\section{The local density approximation as the leading term for slowly varying densities}

\subsection{Conventions and premises}

We use Hartree atomic units and consider nonrelativistic electrons in their ground state, spin-unpolarized unless stated otherwise. A uniform electron gas of density $n$ on a neutralizing background has the Fermi wave number $k_F=(3\pi^2n)^{1/3}$ and an exchange-correlation energy $e(n)$ per unit volume. The local density approximation (LDA) to the functional $E_{xc}[n]$ assigns to each volume element the energy of a uniform gas of the local density:
\begin{equation}
E_{xc}^{\rm LDA}[n]=\int e\big(n(\mathbf r)\big)\,d^3r .
\label{eq:lda}
\end{equation}
To turn slow variation into a limit, we fix a density $n(\mathbf r)$ and stretch it,
\begin{equation}
n_L(\mathbf r)=n(\mathbf r/L),\qquad L\ge 1 .
\label{eq:stretch}
\end{equation}
The stretched density takes the same values as $n$, while each spatial derivative acquires a factor $1/L$. We seek the expansion of $E_{xc}[n_L]$ for large $L$.

Let $n$ be periodic, with a cell of volume $\Omega$ and a neutralizing background. Energies and integrals refer to one cell of the density concerned. The cell of $n_L$ has volume $L^3\Omega$ and holds $L^3$ times as many electrons as that of $n$. We write
\begin{equation}
n(\mathbf r)=\bar n+\delta n(\mathbf r),\qquad
\delta n(\mathbf r)=\sum_{\mathbf q}c_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad
A=\sum_{\mathbf q}|c_{\mathbf q}|<\bar n ,
\label{eq:fourier}
\end{equation}
where the sum runs over finitely many reciprocal lattice vectors, all with $|\mathbf q|\le Q$, and $c_{-\mathbf q}=c_{\mathbf q}^*$. The term $\mathbf q=0$ is allowed, so the reference density $\bar n$ need not be the mean density. Since $|\delta n|\le A$, all values of $n$ lie in the interval $J=[\bar n-A,\bar n+A]$ of positive densities. We adopt four premises, each for every reference density in $J$.

\begin{enumerate}
\item[(i)] \emph{Expansion about the uniform gas.} For the densities $n_L$, and for small deviations from the reference density, the energy is the sum of its functional Taylor series,
\begin{equation}
\frac{E_{xc}[n]}{\Omega}=e(\bar n)+\sum_{m=1}^{\infty}\frac1{m!}
{\sum_{\mathbf q_1\ldots\mathbf q_m}}'
K_m(\bar n;\mathbf q_1,\ldots,\mathbf q_m)\,c_{\mathbf q_1}\cdots c_{\mathbf q_m},
\label{eq:series}
\end{equation}
which may be differentiated term by term. The prime restricts the sum to $\mathbf q_1+\dots+\mathbf q_m=0$, as translational invariance requires. The kernels $K_m$ do not depend on the cell, are symmetric in their wave vectors and are continuously differentiable in $\bar n$.

\item[(ii)] \emph{Isotropy.} Each $K_m$ is unchanged when all its wave vectors are rotated together or inverted together.

\item[(iii)] \emph{Metallic regularity.} For $|\mathbf q_i|\le Q$, each kernel is a polynomial $P_m$ of degree at most three in the components of the wave vectors, plus a remainder $R_m$:
\begin{equation}
K_m=P_m+R_m,\qquad |R_m|\le C_m\sum_{i=1}^m|\mathbf q_i|^4 .
\label{eq:regular}
\end{equation}
This is the sense in which the system is taken to be a metal. It excludes, for example, a kernel that grows as $1/q^2$ at long wavelength or contains a term in $|\mathbf q|$.

\item[(iv)] \emph{Uniform bounds.} There are constants $M$ and $\rho>A$ such that one may take $C_m=M\,m!/\rho^m$, and such that the constant and quadratic parts of $P_m$ are bounded in modulus by $C_m$ and $C_m\sum_i|\mathbf q_i|^2$, respectively. We write $\xi=A/\rho<1$.
\end{enumerate}

\subsection{The kernels at long wavelength}

The polynomial $P_m$ is the Taylor polynomial of $K_m$ at zero wave vectors. It is unique and therefore shares the symmetries of $K_m$. Invariance under inversion removes its linear and cubic terms. Invariance under rotation makes its quadratic part a linear combination of the scalar products $\mathbf q_i\cdot\mathbf q_j$. Averaging over permutations, which leaves $P_m$ unchanged, reduces this to a combination of $\sum_iq_i^2$ and $\sum_{i\ne j}\mathbf q_i\cdot\mathbf q_j$. These two sums are not independent, because the wave vectors add to zero:
\begin{equation}
0=\Big(\sum_i\mathbf q_i\Big)^2=\sum_iq_i^2+\sum_{i\ne j}\mathbf q_i\cdot\mathbf q_j .
\end{equation}
Each kernel is thus described through third order by two functions of the reference density,
\begin{equation}
K_m=a_m(\bar n)+b_m(\bar n)\sum_{i=1}^mq_i^2+R_m ,
\label{eq:ab}
\end{equation}
with $|a_m|\le C_m$ and $|b_m|\le C_m$ by premise (iv). For $m=1$ the single wave vector vanishes, and we set $b_1=0$.

Kernels of different order are related. A constant $\eta$ added to the density can be described either by $\bar n\to\bar n+\eta$ or by $c_0\to c_0+\eta$, and both descriptions must give the same energy. Differentiate Eq.~\eqref{eq:series} with respect to $\eta$ in each description and compare the terms of order $m$ in the coefficients $c_{\mathbf q}$. In the first description the derivative acts on $K_m$. In the second it acts on one of the $m+1$ factors in the term containing $K_{m+1}$ and sets the corresponding wave vector to zero. The $m+1$ choices contribute equally and turn $1/(m+1)!$ into $1/m!$. Hence $K_1=e'(\bar n)$ and
\begin{equation}
K_{m+1}(\bar n;\mathbf q_1,\ldots,\mathbf q_m,0)
=\frac{\partial}{\partial\bar n}K_m(\bar n;\mathbf q_1,\ldots,\mathbf q_m).
\label{eq:chain}
\end{equation}

With all wave vectors zero, Eq.~\eqref{eq:chain} gives $a_{m+1}=a_m'$. For $m\ge2$, apply it to the arguments $(\mathbf q,-\mathbf q,0,\ldots,0)$ and integrate between two reference densities in $J$. The remainders are of order $q^4$ uniformly in $J$, so the terms in $q^2$ must agree separately, which gives $b_{m+1}=b_m'$. Writing $B=b_2$, we obtain by induction
\begin{equation}
a_m=\frac{d^me}{d\bar n^m},\qquad
b_m=\frac{d^{m-2}B}{d\bar n^{m-2}}\quad(m\ge2).
\label{eq:derivs}
\end{equation}
The second-order kernel is the static exchange-correlation kernel $f_{xc}$ of the uniform gas, and Eqs.~\eqref{eq:ab} and \eqref{eq:derivs} give
\begin{equation}
f_{xc}(n;q)\equiv K_2(n;\mathbf q,-\mathbf q)=e''(n)+2B(n)\,q^2+O(q^4).
\label{eq:fxc}
\end{equation}
The energy of the uniform gas and the $q^2$ coefficient of this one kernel, known as functions of density, therefore fix the polynomials $P_m$ of all orders.

\subsection{Summation of the series}

The density $n_L$ has the same Fourier coefficients as $n$, attached to the wave vectors $\mathbf q/L$. Inserting Eq.~\eqref{eq:ab} into Eq.~\eqref{eq:series} gives
\begin{equation}
E_{xc}[n_L]=L^3\Omega\,e(\bar n)+L^3\Omega\sum_{m=1}^\infty\frac1{m!}
{\sum_{\mathbf q_1\ldots\mathbf q_m}}'
\Big[a_m+\frac{b_m}{L^2}\sum_iq_i^2+R_m\Big]c_{\mathbf q_1}\cdots c_{\mathbf q_m},
\label{eq:split}
\end{equation}
where $R_m$ is evaluated at the vectors $\mathbf q_i/L$. By premise (iv) the three parts of the bracket give absolutely convergent series, so we may sum them separately.

\paragraph{The constant parts.} The integral of a plane wave over the cell is $\Omega$ if its reciprocal lattice vector vanishes and zero otherwise. Therefore
\begin{equation}
\Omega\,{\sum_{\mathbf q_1\ldots\mathbf q_m}}'c_{\mathbf q_1}\cdots c_{\mathbf q_m}
=\int(\delta n)^m\,d^3r .
\end{equation}
With Eq.~\eqref{eq:derivs}, the terms proportional to $L^3$ add up to
\begin{equation}
L^3\int\sum_{m=0}^\infty\frac{e^{(m)}(\bar n)}{m!}(\delta n)^m\,d^3r
=L^3\int e(\bar n+\delta n)\,d^3r=L^3E_{xc}^{\rm LDA}[n].
\label{eq:zeroth}
\end{equation}
The Taylor series converges uniformly to $e(\bar n+\delta n)$, because its Lagrange remainder of order $m$ is at most $C_mA^m/m!=M\xi^m$. The substitution $\mathbf r\to L\mathbf r$ in Eq.~\eqref{eq:lda} shows that the result equals $E_{xc}^{\rm LDA}[n_L]$.

\paragraph{The quadratic parts.} A factor $q_i^2$ corresponds to $-\nabla^2$ acting on one of the $m$ factors $\delta n$, and the $m$ values of $i$ contribute equally. An integration by parts, whose surface term vanishes by periodicity, then gives
\begin{equation}
\begin{split}
\Omega\,{\sum_{\mathbf q_1\ldots\mathbf q_m}}'\Big(\sum_iq_i^2\Big)c_{\mathbf q_1}\cdots c_{\mathbf q_m}
&=-m\int(\delta n)^{m-1}\nabla^2n\,d^3r\\
&=m(m-1)\int(\delta n)^{m-2}|\nabla n|^2\,d^3r .
\end{split}
\end{equation}
The factor $m(m-1)$ reduces $1/m!$ to $1/(m-2)!$, and the terms proportional to $L$ become
\begin{equation}
L\int\sum_{m=2}^\infty\frac{B^{(m-2)}(\bar n)}{(m-2)!}(\delta n)^{m-2}\,|\nabla n|^2\,d^3r
=L\,E_{xc}^{\rm GE2}[n],
\label{eq:second}
\end{equation}
where the second-order gradient term is
\begin{equation}
E_{xc}^{\rm GE2}[n]=\int B\big(n(\mathbf r)\big)\,|\nabla n(\mathbf r)|^2\,d^3r .
\label{eq:ge2}
\end{equation}
Here the Lagrange remainder of the Taylor series of $B$ is at most $M\,m(m-1)\xi^{m-2}/\rho^2$, which also tends to zero. The reference density has dropped out of both Eq.~\eqref{eq:zeroth} and Eq.~\eqref{eq:ge2}.

\paragraph{The remainders.} Every wave vector of $n_L$ has modulus at most $Q/L$, so $|R_m|\le C_m\,m\,(Q/L)^4$. The restricted sum of $|c_{\mathbf q_1}\cdots c_{\mathbf q_m}|$ cannot exceed the unrestricted sum, which is $A^m$. The total contribution $\Delta_L$ of the remainders thus obeys
\begin{equation}
|\Delta_L|\le L^3\Omega\,M\Big(\frac QL\Big)^4\sum_{m=1}^\infty m\,\xi^m
=\frac{\Omega MQ^4}{L}\,\frac{\xi}{(1-\xi)^2}.
\label{eq:bound}
\end{equation}

Collecting the three parts, we have, for densities of the form \eqref{eq:fourier} and under premises (i)--(iv),
\begin{equation}
E_{xc}[n_L]=L^3E_{xc}^{\rm LDA}[n]+L\,E_{xc}^{\rm GE2}[n]+O(1/L).
\label{eq:main}
\end{equation}
The LDA is the leading term, to all orders in the amplitude of the density variation. Provided that $E_{xc}^{\rm LDA}[n]\neq0$, its relative error is
\begin{equation}
\frac{E_{xc}[n_L]-E_{xc}^{\rm LDA}[n_L]}{E_{xc}^{\rm LDA}[n_L]}
=\frac1{L^2}\,\frac{E_{xc}^{\rm GE2}[n]}{E_{xc}^{\rm LDA}[n]}+O(L^{-4}).
\label{eq:relative}
\end{equation}
When the gradient term is nonzero, the error per cell grows as $L$, while the error per electron falls as $L^{-2}$. Adding the gradient term to the LDA leaves a relative error of order $L^{-4}$.

\subsection{The reduced gradients}

To express the correction through dimensionless gradients, suppose in addition that the exchange functional by itself satisfies the premises. The correlation functional $E_c=E_{xc}-E_x$ then does so too, and we may write $e=e_x+e_c$ and $B=B_x+B_c$.

The spin-summed density matrix of the filled Fermi sphere at separation $u$ is $\gamma(u)=3n\,j_1(k_Fu)/(k_Fu)$, where $j_l$ denotes a spherical Bessel function. Its Fock energy per unit volume is
\begin{equation}
e_x(n)=-\frac14\int\frac{\gamma(u)^2}{u}\,d^3u
=-\frac{9\pi n^2}{k_F^2}\int_0^\infty\frac{j_1(y)^2}{y}\,dy
=-\frac{3}{4\pi}\,k_Fn .
\label{eq:ex}
\end{equation}
The last integral equals $1/4$, because its integrand is the derivative of $-(j_0^2+j_1^2)/4$.

The form of $B_x$ follows from coordinate scaling at fixed electron number. Under $n(\mathbf r)\to\lambda^3n(\lambda\mathbf r)$ the Kohn--Sham orbitals are scaled in the same way, and the exchange energy is multiplied by $\lambda$, since the Coulomb interaction is homogeneous of degree $-1$. This scaling commutes with the stretching \eqref{eq:stretch}, so it holds for each power of $L$ in Eq.~\eqref{eq:main}. In Eq.~\eqref{eq:ge2} the squared gradient supplies $\lambda^8$ and the volume element $\lambda^{-3}$. Hence $\lambda^5B_x(\lambda^3n)=\lambda B_x(n)$, that is, $B_x\propto n^{-4/3}$. The combination $e_x/(k_Fn)^2$ has the same power of $n$, so there is a pure number $\mu$ such that
\begin{equation}
B_x(n)\,|\nabla n|^2=\mu\,e_x(n)\,s^2,\qquad s=\frac{|\nabla n|}{2k_Fn}.
\label{eq:s}
\end{equation}
By Eq.~\eqref{eq:fxc}, $\mu$ is fixed by the exchange kernel of the uniform gas:
\begin{equation}
f_x(n;q)=-\frac{\pi}{k_F^2}\Big[1+\frac{9\mu}{2}\Big(\frac{q}{2k_F}\Big)^2+O(q^4)\Big].
\end{equation}

Screening introduces a second wave number. In the Thomas--Fermi description, a weak potential energy $\delta v$ lowers the local Fermi energy $k_F^2/2$ by $\delta v$ and so changes the density by $-(k_F/\pi^2)\,\delta v$. At wave number $q$ this change produces a Hartree potential $4\pi/q^2$ times as large. Adding it to the external potential and solving for the total gives
\begin{equation}
\delta v=\frac{\delta v_{\rm ext}}{1+k_s^2/q^2},\qquad k_s=\Big(\frac{4k_F}{\pi}\Big)^{1/2}.
\end{equation}
Measuring the gradient on the screening length $1/k_s$, and defining $\beta(n)=4k_s^2\,n\,B_c(n)$, we obtain
\begin{equation}
B_c(n)\,|\nabla n|^2=\beta(n)\,n\,t^2,\qquad t=\frac{|\nabla n|}{2k_sn}.
\label{eq:t}
\end{equation}
The gradient term is therefore
\begin{equation}
E_{xc}^{\rm GE2}[n]=\int\big[\mu\,e_x(n)\,s^2+\beta(n)\,n\,t^2\big]\,d^3r .
\label{eq:st}
\end{equation}

In this form the ratio of the gradient integrand to the local one is $\mu s^2$ for exchange and $(\beta n/e_c)\,t^2$ for correlation, so $s$ and $t$ measure the size of the leading correction at a given density. They are related by $t^2=(\pi k_F/4)\,s^2$, and $t$ is the larger where $k_F>4/\pi$. Since stretching leaves the values of $k_F$ and $k_s$ unchanged,
\begin{equation}
s_L(\mathbf r)=\frac{s(\mathbf r/L)}{L},\qquad t_L(\mathbf r)=\frac{t(\mathbf r/L)}{L}.
\label{eq:sL}
\end{equation}
For a smooth periodic density bounded away from zero, both tend to zero uniformly, and their squares supply the factor $L^{-2}$ in Eq.~\eqref{eq:relative}.

Small $s$ and $t$ do not replace the condition of long wavelength. For $n=\bar n+A\cos(\mathbf q\cdot\mathbf r)$, Eq.~\eqref{eq:series} gives the modulation energy $\Omega A^2f_{xc}(\bar n;q)/4$ at second order in $A$, and the LDA gives the same expression with $f_{xc}(\bar n;0)$. As $A\to0$ both reduced gradients vanish, but the ratio of these two energies stays fixed.

\subsection{Numerical illustration: the hydrogen density}

The ground-state density of the hydrogen atom is $n(r)=e^{-2r}/\pi$, and integrals now extend over all space. For $r>0$ we have $|\nabla n|=2n$, so that $s=1/k_F$ and $t=1/k_s$. With $k_F=(3\pi)^{1/3}e^{-2r/3}$ this gives
\begin{equation}
s(r)=s_0\,e^{2r/3},\qquad t(r)=t_0\,e^{r/3},
\label{eq:hs}
\end{equation}
where $s_0=(3\pi)^{-1/3}=0.473$ and $t_0=(\pi s_0/4)^{1/2}=0.610$. Both reduced gradients diverge in the tail, and by Eq.~\eqref{eq:sL} they do so for every $L$. This density is not periodic, has a cusp and tends to zero, so the bound \eqref{eq:bound} does not apply to it. The local and gradient functionals can nevertheless be evaluated, and their scaling as $L^3$ and $L$ follows from a change of variables.

We evaluate the exchange parts, using a model gradient term with the assumed coefficient $\mu=0.12$; numbers that contain $\mu$ are results of this model. Equation~\eqref{eq:ex} becomes $e_x=-3e^{-8r/3}/(4\pi^2s_0)$, and $e_xs^2$ decays as $e^{-4r/3}$. With $\int e^{-ar}d^3r=8\pi/a^3$ we find
\begin{align}
E_x^{\rm LDA}[n]&=-\frac{81}{256\pi s_0}=-0.213\ \text{hartree},\\
E_x^{\rm GE2}[n]&=-\frac{81\mu s_0}{32\pi}=-0.0458\ \text{hartree}.
\end{align}
Both integrals converge despite the divergence of $s$. For the stretched density their ratio is
\begin{equation}
\frac{E_x^{\rm GE2}[n_L]}{E_x^{\rm LDA}[n_L]}=\frac{8\mu s_0^2}{L^2}.
\label{eq:hratio}
\end{equation}

The atom itself, at $L=1$, has one electron and is fully spin-polarized. Exchange couples equal spins, so the exchange energy of a fully polarized density $n$ is half that of the unpolarized density $2n$. This multiplies the local term by $2^{1/3}$ and the gradient term by $2^{-1/3}$, giving $-0.268$ and $-0.0363$ hartree. For one electron the exchange energy cancels the Hartree energy. The Hartree potential of this density is $v_H=[1-(1+r)e^{-2r}]/r$, and hence
\begin{equation}
E_x=-\frac12\int n\,v_H\,d^3r=-\frac5{16}\ \text{hartree}.
\end{equation}
The local term falls short of this in magnitude by 14.2\,\%. Adding the model gradient term reduces the shortfall to 2.6\,\%.

Returning to the unpolarized functionals, we determine how much of each integral comes from the rapidly varying tail. By Eqs.~\eqref{eq:sL} and \eqref{eq:hs}, $s_L$ exceeds one beyond the radius
\begin{equation}
r_1=\tfrac32L\Lambda,\qquad \Lambda=\ln(L/s_0).
\end{equation}
The gradient $t_L$ reaches one farther out, at $r_1+\tfrac32L\ln(4L/\pi)$, so both are below one inside $r_1$. Two integrations by parts show that the fraction of $\int e^{-ar/L}d^3r$ lying beyond $r_1$ is $T(ar_1/L)$, where
\begin{equation}
T(z)=e^{-z}\big(1+z+\tfrac12z^2\big).
\end{equation}
The electron number, the local term and the gradient term have $a=2$, $8/3$ and $4/3$. Their tail fractions are therefore $T(3\Lambda)$, $T(4\Lambda)$ and $T(2\Lambda)$, none of which depends on $\mu$. The table lists them together with the ratio \eqref{eq:hratio}.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & & & \multicolumn{3}{c}{Fraction from $s_L>1$ (\%)}\\
$L$ & Ratio (\%) & $r_1/L$ (bohr) & Electrons & $E_x^{\rm LDA}$ & $E_x^{\rm GE2}$\\
\hline
1 & 21.5 & 1.12 & 61.1 & 42.5 & 81.0\\
2 & 5.38 & 2.16 & 19.5 & 7.34 & 45.0\\
4 & 1.34 & 3.20 & 4.62 & 0.902 & 20.1\\
8 & 0.336 & 4.24 & 0.942 & 0.0935 & 7.93\\
\hline
\end{tabular}
\end{center}

At $L=1$ more than half of the charge lies where $s>1$. For large $L$, $T(4\Lambda)$ falls as $L^{-4}\ln^2L$ and $T(2\Lambda)$ as $L^{-2}\ln^2L$. Multiplying by $L^3$ and $L$, respectively, shows that the tail contributes an amount of order $L^{-1}\ln^2L$ to each of the two terms. Both terms, and their ratio proportional to $L^{-2}$, are thus determined asymptotically by the region where $s_L<1$. This does not extend to the next order. The integrand $e_xs^4$ has the scaling of a term of order $1/L$, but for the hydrogen density it equals the constant $-3s_0^3/(4\pi^2)$, and its integral over all space diverges.

The gradient term sheds its tail most slowly: in the logarithmic plot against $L$ for the stretched, unpolarized hydrogen density, its fraction $T(2\Lambda)$ from the region $s_L>1$ stays above $T(3\Lambda)$ for the electrons and $T(4\Lambda)$ for the local term. The straight line of slope $-2$ is the ratio \eqref{eq:hratio} for the assumed $\mu=0.12$. At $L=8$ the gradient term is only 0.336\,\% of the local term, yet 7.93\,\% of it still comes from the tail.

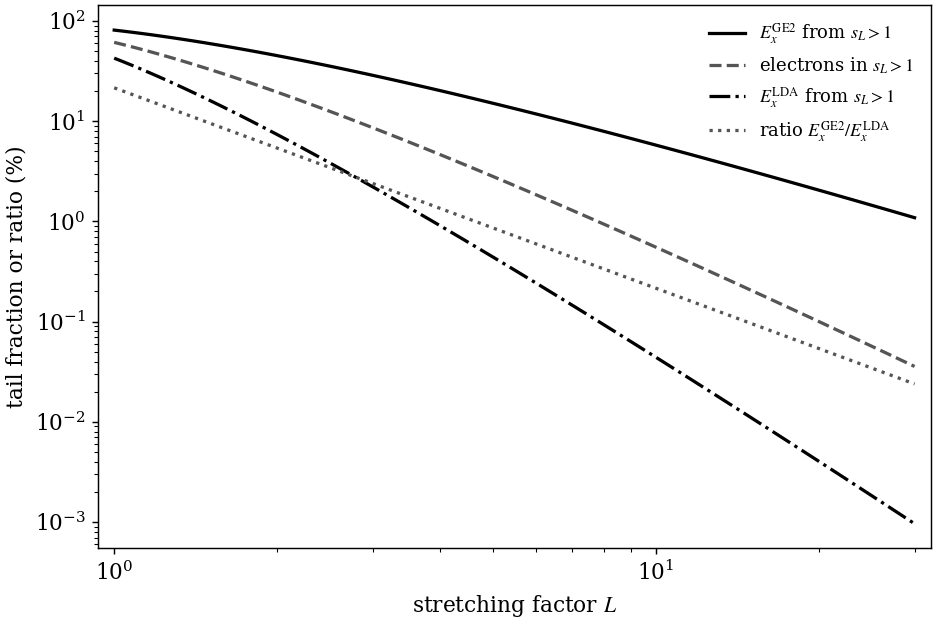

